# The Englman–Jortner energy-gap law in the weak-coupling limit

**Problem.** A molecule passes without radiation from an excited electronic state $i$ to a lower electronic state $f$. Derive the low-temperature rate for a gap that is large compared with the vibrational relaxation energy. Find how the rate depends on the gap, and what the modes below the highest frequency contribute. Evaluate the result for a model near-infrared emitter.

## Premises and conventions

**P1. Displaced harmonic surfaces.** Both states have the same finite set of normal modes, with mass-weighted coordinates $Q_j$ and angular frequencies $\omega_j$. Their potential energies are

$$U_f=\tfrac12\sum_j\omega_j^2Q_j^2,\qquad U_i=\Delta E+\tfrac12\sum_j\omega_j^2(Q_j-d_j)^2 .$$

The zero-point energies are equal, so $\Delta E>0$ is also the gap between the two vibrational ground levels. The Huang–Rhys factors, their sum and the relaxation energy are defined by

$$S_j=\frac{\omega_jd_j^2}{2\hbar},\qquad S=\sum_jS_j,\qquad \lambda=\sum_jS_j\hbar\omega_j .$$

**P2. Constant coupling.** The electronic matrix element $V$ between the states is real and independent of the $Q_j$. A vibronic matrix element is then $V$ times a vibrational overlap. A mode with $d_j=0$ keeps its quantum number in the transition and drops out, so all sums below run over displaced modes.

**P3. Golden rule.** The coupling is treated in lowest order, and the population that reaches $f$ does not return. The rate is given by Fermi's golden rule. The quantity sought is its smooth envelope as a function of the gap, defined in Step 4.

**P4. Low temperature.** The state $i$ is vibrationally equilibrated before it decays. Its vibrational ground level has the probability $\prod_j(1-e^{-\hbar\omega_j/k_BT})$, which tends to 1 when $k_BT\ll\hbar\omega_j$ for every displaced mode. The calculation is made in this limit.

**P5. Highest-frequency group.** The displaced modes of highest frequency share one frequency $\omega_M$ and form the group $M$. A primed sum runs over the remaining, lower modes. We write

$$S_M=\sum_{j\in M}S_j,\qquad r_j=\frac{\omega_j}{\omega_M}\le1,\qquad p=\frac{\Delta E}{\hbar\omega_M}.$$

Thus $p$ is the gap measured in quanta of the group.

**P6. Large gap and weak coupling.** The gap holds many quanta, $p\gg1$, and is large compared with the relaxation energy of the group, $\Delta E\gg S_M\hbar\omega_M$, that is, $p\gg S_M$.

## Step 1. Franck–Condon factors

Consider one mode with momentum $\hat P$ conjugate to $Q$, and drop the index $j$. The annihilation operators on the surfaces $f$ and $i$ are

$$a_f=\sqrt{\frac{\omega}{2\hbar}}\left(Q+\frac{i\hat P}{\omega}\right),\qquad a_i=a_f-g,\qquad g=d\sqrt{\frac{\omega}{2\hbar}} .$$

By P1, $g^2$ is the Huang–Rhys factor of the mode. The initial ground level obeys $a_i|0_i\rangle=0$, and therefore $a_f|0_i\rangle=g|0_i\rangle$. Projecting this equation on the final level $\langle n_f|$ gives the recursion

$$\sqrt{n+1}\,\langle (n+1)_f|0_i\rangle=g\,\langle n_f|0_i\rangle .$$

Its solution is $\langle n_f|0_i\rangle=g^n\langle0_f|0_i\rangle/\sqrt{n!}$. The final levels are complete, so the squared overlaps sum to 1, which fixes $|\langle0_f|0_i\rangle|^2=e^{-g^2}$.

The vibrational wavefunction of the molecule is a product over modes. The Franck–Condon factor for the final quantum numbers $\mathbf n=(n_1,n_2,\dots)$ is therefore a product of Poisson distributions:

$$W(\mathbf n)=\prod_je^{-S_j}\frac{S_j^{\,n_j}}{n_j!}. \tag{1}$$

## Step 2. The rate as a single integral

By P2–P4 the rate is

$$k=\frac{2\pi V^2}{\hbar}\sum_{\mathbf n}W(\mathbf n)\,\delta\Big(\sum_jn_j\hbar\omega_j-\Delta E\Big). \tag{2}$$

The argument of the delta function is $\hbar\omega_MX$, with $X=\sum_jn_jr_j-p$. For any real $u$ we have $\delta(X)=e^{uX}\delta(X)$, because the extra factor equals 1 at $X=0$. The Fourier representation of the delta function then gives

$$\delta(\hbar\omega_MX)=\frac{1}{2\pi\hbar\omega_M}\int_{-\infty}^{\infty}d\theta\;e^{(u+i\theta)X}.$$

Here $\theta=\omega_Mt$ is a dimensionless time, and the choice of $u$ shifts the path of integration in the complex time plane.

Put $z=u+i\theta$. The exponential factorises over the modes, and each sum over a quantum number is an exponential series that converges for every $z$:

$$\sum_{n=0}^{\infty}e^{-S_j}\frac{S_j^{\,n}}{n!}\,e^{nr_jz}=\exp\!\big[S_j(e^{r_jz}-1)\big].$$

Inserting this in (2) gives

$$k=\frac{V^2}{\hbar^2\omega_M}\,e^{-S}\int_{-\infty}^{\infty}d\theta\;e^{\phi(u+i\theta)},\qquad \phi(z)=-pz+\sum_jS_je^{r_jz}. \tag{3}$$

Equation (3) is (2) rewritten, and like (2) it is a distribution in $\Delta E$. The parameter $u$ is still free.

## Step 3. The saddle point

Choose $u$ so that the phase of the integrand is stationary at $\theta=0$. This requires $\phi'(u_*)=0$, or

$$\sum_jS_jr_je^{r_ju_*}=p. \tag{4}$$

The left side increases strictly from 0 to $\infty$ as $u_*$ runs along the real axis, so (4) has one real root. At $u_*=0$ the left side equals $\lambda/\hbar\omega_M$. The root is therefore positive when $\Delta E>\lambda$.

Since $\phi''(u)>0$ for real $u$, the point $u_*$ is the minimum of $\phi$ on the real axis. Along the path of integration the modulus of the integrand obeys

$$\frac{|e^{\phi(u_*+i\theta)}|}{e^{\phi(u_*)}}=\exp\Big[-\sum_jS_je^{r_ju_*}(1-\cos r_j\theta)\Big]\le1. \tag{5}$$

The same point is thus a maximum along the path, and it is a saddle point of the integrand.

The factor $e^{u_*X}$ turns the weights (1), after normalisation, into Poisson distributions with the means $\bar n_j=S_je^{r_ju_*}$. Equation (4) then reads $\sum_j\bar n_j\hbar\omega_j=\Delta E$: the saddle point shares the gap among the modes. For $u_*>0$ the enhancement $\bar n_j/S_j$ grows exponentially with the frequency of the mode.

## Step 4. The envelope

Suppose first that the group $M$ alone is displaced. Then $\phi(z)=-pz+S_Me^z$, and for every integer $m$

$$\phi(z+2\pi im)=\phi(z)-2\pi imp .$$

Cut the $\theta$ axis into intervals of length $2\pi$ centred on $\theta=2\pi m$. Each contributes the integral over the central interval times $e^{-2\pi imp}$. Poisson's summation formula, $\sum_me^{-2\pi imp}=\sum_n\delta(p-n)$, gives

$$k=\bar k\,\sum_n\delta(p-n),\qquad \bar k=\frac{V^2}{\hbar^2\omega_M}\,e^{-S}\int_{-\pi}^{\pi}d\theta\;e^{\phi(u_*+i\theta)}. \tag{6}$$

The sum of delta functions is the vibronic progression, with one line for each whole number of quanta. Its mean over a period in $p$ is 1, which is the term $m=0$. At integer $p$, therefore, $\bar k$ is the golden-rule rate averaged over a range of gaps of width $\hbar\omega_M$ centred on the line. Between the lines it interpolates smoothly.

We call $\bar k$ the envelope. When lower modes are displaced as well, we define the envelope by the same integral over $|\theta|\le\pi$, with the full function $\phi$ of (3).

## Step 5. The Gaussian integral

Let $A=S_Me^{u_*}$ be the mean number of quanta that the saddle point assigns to the group. Every term of the sum in (5) is non-negative, so the ratio in (5) is at most $e^{-A(1-\cos\theta)}$. For $A\gg1$ the integrand in (6) is thus concentrated in a range of order $A^{-1/2}$ around $\theta=0$.

The Taylor series about the saddle point has no linear term:

$$\phi(u_*+i\theta)=\phi(u_*)-\tfrac12\phi_2\theta^2+\sum_{l\ge3}\frac{\phi_l\,(i\theta)^l}{l!},\qquad \phi_l=\sum_jS_jr_j^{\,l}e^{r_ju_*}\quad(l\ge2).$$

Because $r_j\le1$, the coefficients satisfy $A\le\phi_l\le\phi_2$. In the variable $y=\theta\sqrt{\phi_2}$ the quadratic term is $-y^2/2$, and the term of order $l$ is at most $\phi_2^{\,1-l/2}|y|^l/l!$ in modulus. All terms with $l\ge3$ vanish at fixed $y$ as $A\to\infty$, while the limits $y=\pm\pi\sqrt{\phi_2}$ move to infinity.

To leading order the integral is therefore Gaussian, with $\int_{-\infty}^{\infty}e^{-\phi_2\theta^2/2}\,d\theta=\sqrt{2\pi/\phi_2}$. This gives

$$\bar k\simeq k_s=\frac{V^2}{\hbar^2\omega_M}\sqrt{\frac{2\pi}{\phi_2}}\;e^{-S}\,e^{\phi(u_*)}. \tag{7}$$

## Step 6. The highest-frequency group

Split the exponent into the part of the group and the part of the lower modes:

$$\phi(u)=\phi_M(u)+\Lambda(u),\qquad \phi_M(u)=-pu+S_Me^u,\qquad \Lambda(u)={\sum_j}'S_je^{r_ju}.$$

We first evaluate (7) with $\phi_M$ in place of $\phi$; Step 7 bounds the effect of $\Lambda$. The saddle condition becomes $S_Me^u=p$, with the root

$$u_0=\ln\frac{p}{S_M}.$$

At this point the exponent and its curvature are

$$\phi_M(u_0)=-p\ln\frac{p}{S_M}+p=-\gamma p,\qquad \phi_M''(u_0)=p,$$

where $\gamma=\ln(p/S_M)-1$. The prefactor in (7) becomes

$$\frac{V^2}{\hbar^2\omega_M}\sqrt{\frac{2\pi\hbar\omega_M}{\Delta E}}=\frac{V^2}{\hbar}\sqrt{\frac{2\pi}{\hbar\omega_M\,\Delta E}} .$$

Collecting the factors gives the **energy-gap law**:

$$\boxed{\,k_{\rm EJ}=\frac{V^2}{\hbar}\sqrt{\frac{2\pi}{\hbar\omega_M\,\Delta E}}\;e^{-S}\exp\!\left(-\frac{\gamma\,\Delta E}{\hbar\omega_M}\right),\qquad \gamma=\ln\frac{\Delta E}{S_M\hbar\omega_M}-1\,} \tag{8}$$

The factor $V^2/\hbar$ is an energy per unit time and the square root is an inverse energy, so (8) is a rate. The coefficient $\gamma$ is positive when $p>eS_M$, which P6 ensures.

## Step 7. The lower modes and the range of validity

The effect of the lower modes is controlled by the number

$$\Lambda_0=\Lambda(u_0)={\sum_j}'S_j\left(\frac{p}{S_M}\right)^{r_j},\qquad \frac{\Lambda_0}{p}={\sum_j}'\frac{S_j}{S_M}\left(\frac{S_M}{p}\right)^{1-r_j}. \tag{9}$$

Every lower mode has $r_j<1$. Hence $\Lambda_0/p\to0$ as $p/S_M\to\infty$ at fixed frequencies and Huang–Rhys factors. This is where weak coupling singles out the highest frequency. In what follows we require $\Lambda_0<p$.

**Position of the saddle.** Equation (4) reads $A=p-\Lambda'(u_*)$. Since $\Lambda'\ge0$, we have $A\le p$ and thus $u_*\le u_0$. Since $r_j<1$ and $\Lambda$ increases with $u$, we also have $\Lambda'(u_*)\le\Lambda(u_*)\le\Lambda_0$. Therefore

$$1-\frac{\Lambda_0}{p}\le\frac Ap=e^{u_*-u_0}\le1 .$$

The ratio $A/p$ is the share of the gap taken by the group. The conditions $p\gg1$ and $\Lambda_0\ll p$ together give $A\gg1$, as Step 5 requires.

**Curvature.** We have $\phi_2=A+\Lambda''(u_*)=p-\Lambda'(u_*)+\Lambda''(u_*)$, with $0\le\Lambda''\le\Lambda'$. It follows that

$$p-\Lambda_0\le\phi_2\le p .$$

**Exponent.** The point $u_*$ minimises $\phi$, so $\phi(u_*)\le\phi(u_0)=-\gamma p+\Lambda_0$. The point $u_0$ minimises $\phi_M$, so $\phi(u_*)\ge-\gamma p+\Lambda(u_*)$. In addition $e^{r_j(u_*-u_0)}\ge e^{u_*-u_0}$, which gives $\Lambda(u_*)\ge\Lambda_0(1-\Lambda_0/p)$.

The ratio of (7) to (8) is $\sqrt{p/\phi_2}\;e^{\phi(u_*)+\gamma p}$. The bounds just found give

$$\exp\!\left[\Lambda_0\left(1-\frac{\Lambda_0}{p}\right)\right]\le\frac{k_s}{k_{\rm EJ}}\le\frac{e^{\Lambda_0}}{\sqrt{1-\Lambda_0/p}}. \tag{10}$$

Under P1–P6 there are three conclusions.

1. If the group alone is displaced, then $\Lambda_0=0$, $S=S_M$ and $k_s=k_{\rm EJ}$. If $\Lambda_0\ll1$, both bounds are close to 1, and (8) still gives the rate with its prefactor.
2. If $\Lambda_0\ll p$ but $\Lambda_0$ is not small compared with 1, then $\ln(k_s/k_{\rm EJ})\simeq\Lambda_0$, which is small compared with $\gamma p$. Equation (8) then gives the leading term of the logarithm of the rate.
3. If $\Lambda_0^2\ll p$, the two bounds approach each other, and the rate with its prefactor is $k_{\rm EJ}\,e^{\Lambda_0}$.

For $\Delta E>\lambda$ we have $u_*>0$, so displaced lower modes give $\Lambda(u_*)>S-S_M$. Their contribution to $e^{\phi(u_*)}$ then outweighs their contribution to $e^{-S}$. Adding such modes at fixed $\Delta E$ and $V$ therefore raises $k_s$.

## Step 8. The error of the Gaussian step

Let the group alone be displaced, and let $p$ be an integer. Expand $\exp(S_Me^z)$ in powers of $e^z$ in (6). The integral over $\theta$ removes every power except the $p$-th, and leaves

$$\bar k=\frac{2\pi V^2}{\hbar}\,\frac{1}{\hbar\omega_M}\,e^{-S_M}\frac{S_M^{\,p}}{p!}. \tag{11}$$

This is the golden rule with the Franck–Condon factor for $p$ quanta and one level per energy interval $\hbar\omega_M$. In (8) we have $e^{-\gamma p}=(eS_M/p)^p$, so

$$\frac{k_{\rm EJ}}{\bar k}=\frac{p!}{\sqrt{2\pi p}\,(p/e)^p}.$$

The Gaussian step thus amounts to Stirling's formula for $p!$. Robbins's bounds on that formula, valid for integers $p\ge1$, give

$$e^{1/(12p+1)}<\frac{k_{\rm EJ}}{\bar k}<e^{1/(12p)}. \tag{12}$$

For any $p$, integer or not, the exponent in (6) is $\phi_M(u_0+i\theta)=-\gamma p+p(e^{i\theta}-1-i\theta)$. The imaginary part of the integrand is odd in $\theta$ and integrates to zero, so

$$\frac{\bar k}{k_{\rm EJ}}=\sqrt{\frac{p}{2\pi}}\int_{-\pi}^{\pi}e^{p(\cos\theta-1)}\cos\!\big[p(\sin\theta-\theta)\big]\,d\theta . \tag{13}$$

This ratio depends on $p$ and is independent of $V$ and $S_M$.

## Step 9. Dependence on gap and frequency

Hold $V$, $\omega_M$ and the Huang–Rhys factors fixed. Since $d(\gamma p)/dp=\gamma+1$, and the prefactor varies as $p^{-1/2}$, equation (8) gives

$$\frac{d\ln k_{\rm EJ}}{d\Delta E}=-\frac{1}{\hbar\omega_M}\left(\gamma+1+\frac{1}{2p}\right). \tag{14}$$

The rate falls as the gap widens. The slope changes with the gap mainly through the logarithm in $\gamma$, so $\ln k_{\rm EJ}$ is close to linear over a range of gaps that is small compared with $\Delta E$. The local slope contains $\gamma+1$ rather than $\gamma$, because $\gamma$ itself depends on the gap.

Next let the group alone be displaced, and change its vibrating masses at fixed potential surfaces and fixed $V$. The energy $\lambda=S_M\hbar\omega_M$ is a difference of potential energies and stays fixed, and so does $\gamma$. Both $S_M$ and $p$ vary as $1/\omega_M$, which gives

$$\frac{d\ln k_{\rm EJ}}{d\ln\omega_M}=\gamma p+S_M-\frac12 . \tag{15}$$

Under P6 this is positive. Heavier isotopes in the accepting modes lower $\omega_M$ and so slow the decay.

## Step 10. Numerical illustration

Take a series of model near-infrared emitters with gaps from 0.8 to 1.3 eV, in the low-temperature limit. One skeletal mode of wavenumber 1400 cm⁻¹ forms the group $M$, so that $\hbar\omega_M$ = 0.1736 eV. At first no other mode is displaced.

The assumed model parameters, the same for the whole series, are $S=S_M$ = 0.5, a coupling $V$ = 10 meV, and a radiative rate $k_r$ = 1.0 × 10⁷ s⁻¹. With radiative and radiationless decay as two competing first-order channels, the emission yield is $Y=k_r/(k_r+k_{\rm EJ})$.

The conditions of P6 are weakest at the smallest gap. There $p$ = 4.61 and $\Delta E/(S_M\hbar\omega_M)$ = 9.22.

For the gap of 1.0 eV the factors of (8) are as follows.

- The number of quanta is $p$ = 5.761, and $\gamma$ = 1.444.
- The prefactor $(V^2/\hbar)\sqrt{2\pi/(\hbar\omega_M\Delta E)}$ is 9.14 × 10¹¹ s⁻¹.
- The factor $e^{-S}$ is 0.607.
- The gap factor $e^{-\gamma p}$ is 2.43 × 10⁻⁴.

Their product is $k_{\rm EJ}$ = 1.35 × 10⁸ s⁻¹. The table gives the whole series, with the ratio $k_{\rm EJ}/\bar k$ found by numerical integration of (13).

| $\Delta E$ (eV) | $p$ | $\gamma$ | $k_{\rm EJ}$ (s⁻¹) | $k_{\rm EJ}/\bar k$ | $Y$ (%) |
|---|---|---|---|---|---|
| 0.8 | 4.61 | 1.22 | 2.23 × 10⁹ | 1.018 | 0.447 |
| 0.9 | 5.18 | 1.34 | 5.65 × 10⁸ | 1.016 | 1.74 |
| 1.0 | 5.76 | 1.44 | 1.35 × 10⁸ | 1.015 | 6.90 |
| 1.1 | 6.34 | 1.54 | 3.06 × 10⁷ | 1.013 | 24.6 |
| 1.2 | 6.91 | 1.63 | 6.61 × 10⁶ | 1.012 | 60.2 |
| 1.3 | 7.49 | 1.71 | 1.37 × 10⁶ | 1.011 | 88.0 |

In every row the law (8) lies within 2 % of the envelope. At the integer $p$ = 6, a gap of 1.04 eV, equation (8) gives 7.340 × 10⁷ s⁻¹ and the Poisson form (11) gives 7.239 × 10⁷ s⁻¹. Their ratio, 1.0140, lies between the bounds (12).

To apply Step 7 at this same gap, add one lower mode with an assumed wavenumber of 700 cm⁻¹ and an assumed Huang–Rhys factor of 0.3. Equation (9) gives $\Lambda_0$ = 1.04, and (10) confines $k_s/k_{\rm EJ}$ to the range from 2.36 to 3.11. Solving (4) and inserting the root in (7) gives the ratio 2.82, where $k_{\rm EJ}$ now contains the total $S$ = 0.800. The estimate $e^{\Lambda_0}$ of this ratio is 2.83. The added mode raises the rate to 2.09 times its value for the skeletal mode alone.

For the skeletal mode alone, the slope (14) at 1.0 eV is −14.6 eV⁻¹, which corresponds to a factor of ten in rate per 0.158 eV. Narrowing the gap from 1.3 to 0.8 eV raises the radiationless rate of the model by a factor of 1630 and lowers its emission yield from 88.0 % to 0.447 %.

The radiationless rate is plotted on a logarithmic scale against the gap, at fixed $\hbar\omega_M$ = 0.1736 eV, $S_M$ = 0.5 and $V$ = 10 meV. For the skeletal mode alone, the law (8) is nearly a straight line that closely matches the Poisson form (11) at integer $p$, and the emission yield is one half where it crosses $k_r$. Adding the 700 cm⁻¹ mode with its Huang–Rhys factor of 0.3, here through the estimate $k_{\rm EJ}\,e^{\Lambda_0}$ with the total $S$, raises the rate by a factor between 1.8 and 2.4 but changes the slope little.

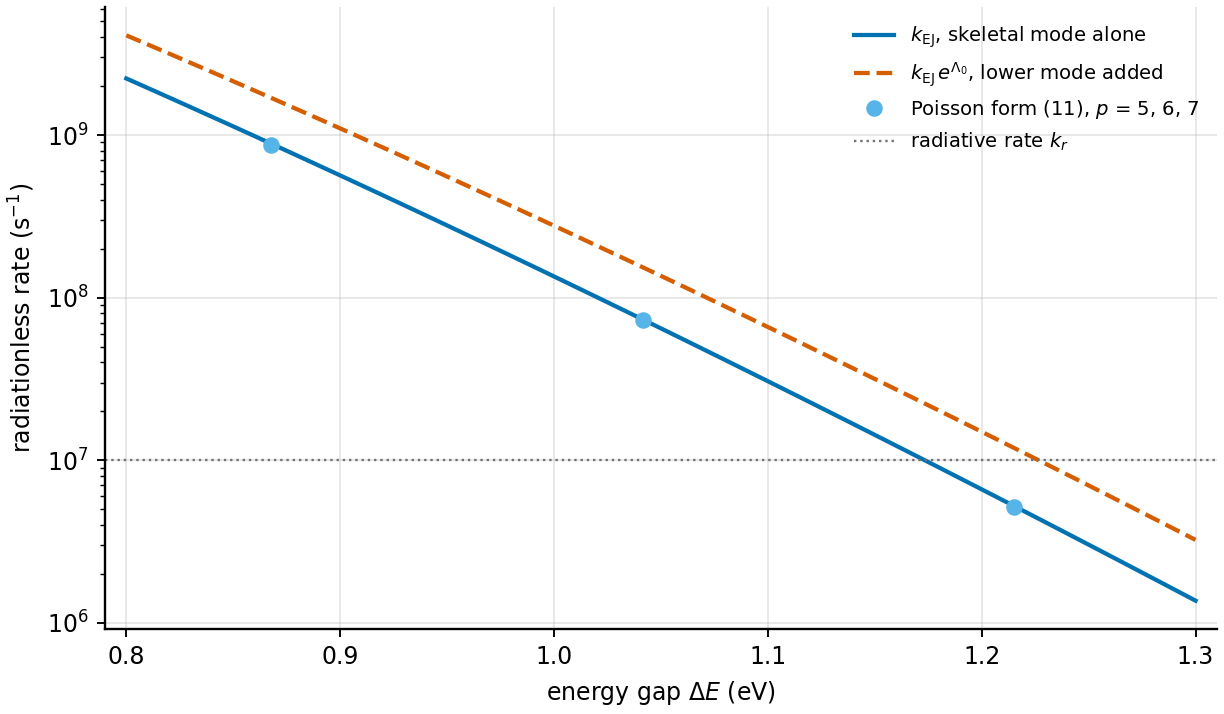

